# Mobilities from the meeting of plasma extraction fronts

## Problem

The undoped base $0<x<W$ of a model silicon p-i-n diode, anode at $x=0$, holds a uniform plasma with electron and hole densities both equal to $n$. A constant reverse current density $J$ extracts it. Two fronts move inward and meet after time $t_m$ at $x_m$. Let $U$ be the initial voltage across the plasma, junction voltages excluded.

Two runs at different $n$, with $W$ = 100 µm and $J$ = 250 A/cm², give these data, made for the exercise:

| Run $i$ | Meeting time $t_i$ (ns) | Meeting point $x_i$ (µm) | $U_i$ (V) |
|---|---|---|---|
| 1 | 160 | 75 | 0.425 |
| 2 | 640 | 74 | 0.165 |

Standard errors are independent: relative error $\varepsilon$ = 2 % on each $t_i$ and $U_i$, and $\sigma_x$ = 1 µm on each $x_i$. $W$ and $J$ carry none.

Find the densities, the mobilities $\mu_n,\mu_p$ without electron–hole scattering, and the strength of that scattering, with errors.

## Forward model

Premises: sharp fronts; no carrier inertia, diffusion, recombination, generation or injection from the contacts. Electron–hole scattering is a momentum-conserving friction, with force per carrier $qkn$ times the relative speed ($q$: elementary charge). The parameters $\mu_n,\mu_p,k$ are independent of density and field.

In a field of magnitude $E$, electrons drift toward the cathode at speed $u_n$, holes toward the anode at $u_p$. Force balance and current:

$$E=\frac{u_n}{\mu_n}+kn(u_n+u_p)=\frac{u_p}{\mu_p}+kn(u_n+u_p),\qquad J=qn(u_n+u_p).$$

Hence $u_n/u_p=\mu_n/\mu_p$. With $M=\mu_n+\mu_p$,

$$\frac{u_n}{E}=\frac{\mu_n}{1+knM},\qquad \frac{u_p}{E}=\frac{\mu_p}{1+knM}.$$

The friction lowers both effective mobilities by the same factor.

No electrons enter from the anode, so the anode front moves with the electrons; likewise the cathode front moves with the holes. With $a=\mu_n/M$,

$$v_A=u_n=\frac{aJ}{qn},\qquad v_K=u_p=\frac{(1-a)J}{qn}.$$

The meeting condition $v_At_m=W-v_Kt_m$ gives

$$t_m=\frac{qnW}{J},\qquad x_m=aW=\frac{\mu_nW}{\mu_n+\mu_p}.$$

Neither contains $k$. The voltage $U=EW$ does:

$$U=\frac{A}{t_m}+B,\qquad A=\frac{W^2}{M},\quad B=\frac{JWk}{q}.$$

## Inversion

The model requires $x_1=x_2$. The measured difference is smaller than its standard error $\sqrt2\,\sigma_x$, so average:

$$a=\frac{x_1+x_2}{2W},\qquad n_i=\frac{Jt_i}{qW}.$$

The two voltage equations give

$$A=\frac{(U_1-U_2)t_1t_2}{t_2-t_1},\qquad B=\frac{U_2t_2-U_1t_1}{t_2-t_1}.$$

Then $M=W^2/A$, $\mu_n=aM$, $\mu_p=(1-a)M$ and $k=qB/(JW)$.

A constant gap, $B$ = 0.078 V, separates the line through the two runs from the frictionless line ($k=0$) when $U$ is plotted against $1/t_m$ at fixed $W$ = 100 µm and $J$ = 250 A/cm². The common slope, $A$ = 0.0555 V µs, gives the mobility sum $M$, while the intercept $B$ gives $k$. Friction accounts for 18 % of the voltage in run 1 and for 47 % in the denser run 2, which lies farther left.

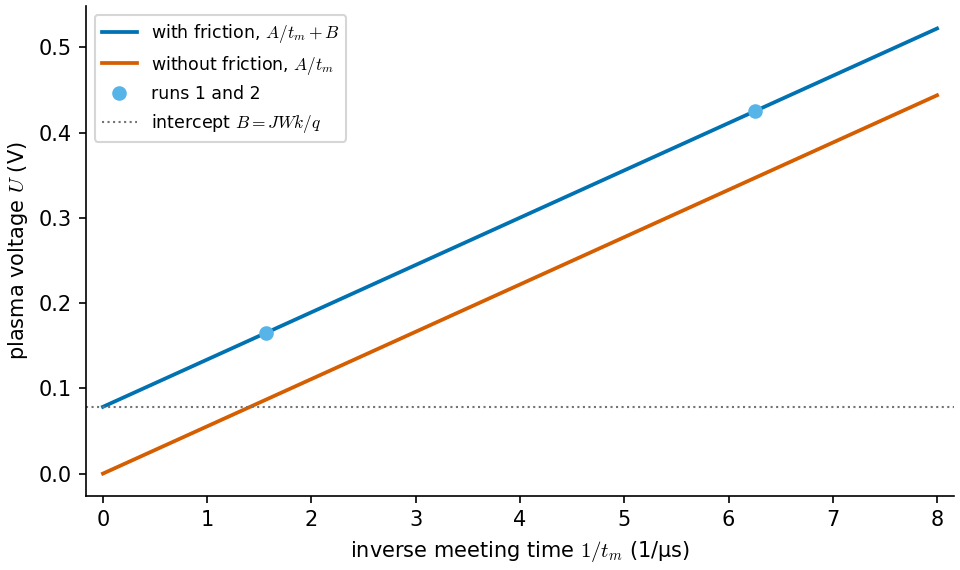

## Error propagation

Work to first order; $r_y$ denotes the relative standard error of $y$. Directly, $r_n=\varepsilon$. Varying the voltage equation,

$$\frac{\delta A}{t_i}+\delta B=e_i,\qquad e_i\equiv\delta U_i+\frac{A}{t_i}\frac{\delta t_i}{t_i}.$$

The $e_i$ are independent, with variances $s_i^2=\varepsilon^2[U_i^2+(A/t_i)^2]$. This is the same linear system as before, with $e_i$ replacing $U_i$, so

$$r_M=r_A=\frac{\sqrt{s_1^2+s_2^2}}{|U_1-U_2|},\qquad r_k=r_B=\frac{\sqrt{t_1^2s_1^2+t_2^2s_2^2}}{|U_2t_2-U_1t_1|}.$$

Both denominators vanish as $t_2\to t_1$: a single density cannot separate $M$ from $k$.

The fraction $a$ has error $\sigma_a=\sigma_x/(\sqrt2\,W)$, independent of that of $M$. Logarithmic differentiation gives

$$r_{\mu_n}^2=r_M^2+\frac{\sigma_a^2}{a^2},\qquad r_{\mu_p}^2=r_M^2+\frac{\sigma_a^2}{(1-a)^2},\qquad r_{\mu_n/\mu_p}=\frac{\sigma_a}{a(1-a)}.$$

## Parameters of the model diode

| Quantity | Value | Relative error (%) |
|---|---|---|
| $n_1$ | 2.50 × 10¹⁶ cm⁻³ | 2 |
| $n_2$ | 9.99 × 10¹⁶ cm⁻³ | 2 |
| $\mu_n/\mu_p$ | 2.92 | 3.7 |
| $\mu_n$ | 1340 cm²/(V s) | 4.6 |
| $\mu_p$ | 460 cm²/(V s) | 5.2 |
| $k$ | 5.0 × 10⁻²¹ V s cm | 7.9 |

The friction multiplies both mobilities by 0.82 in run 1 and by 0.53 in run 2. The fitted meeting point stays at $x_m/W$ = 0.745 ± 0.007.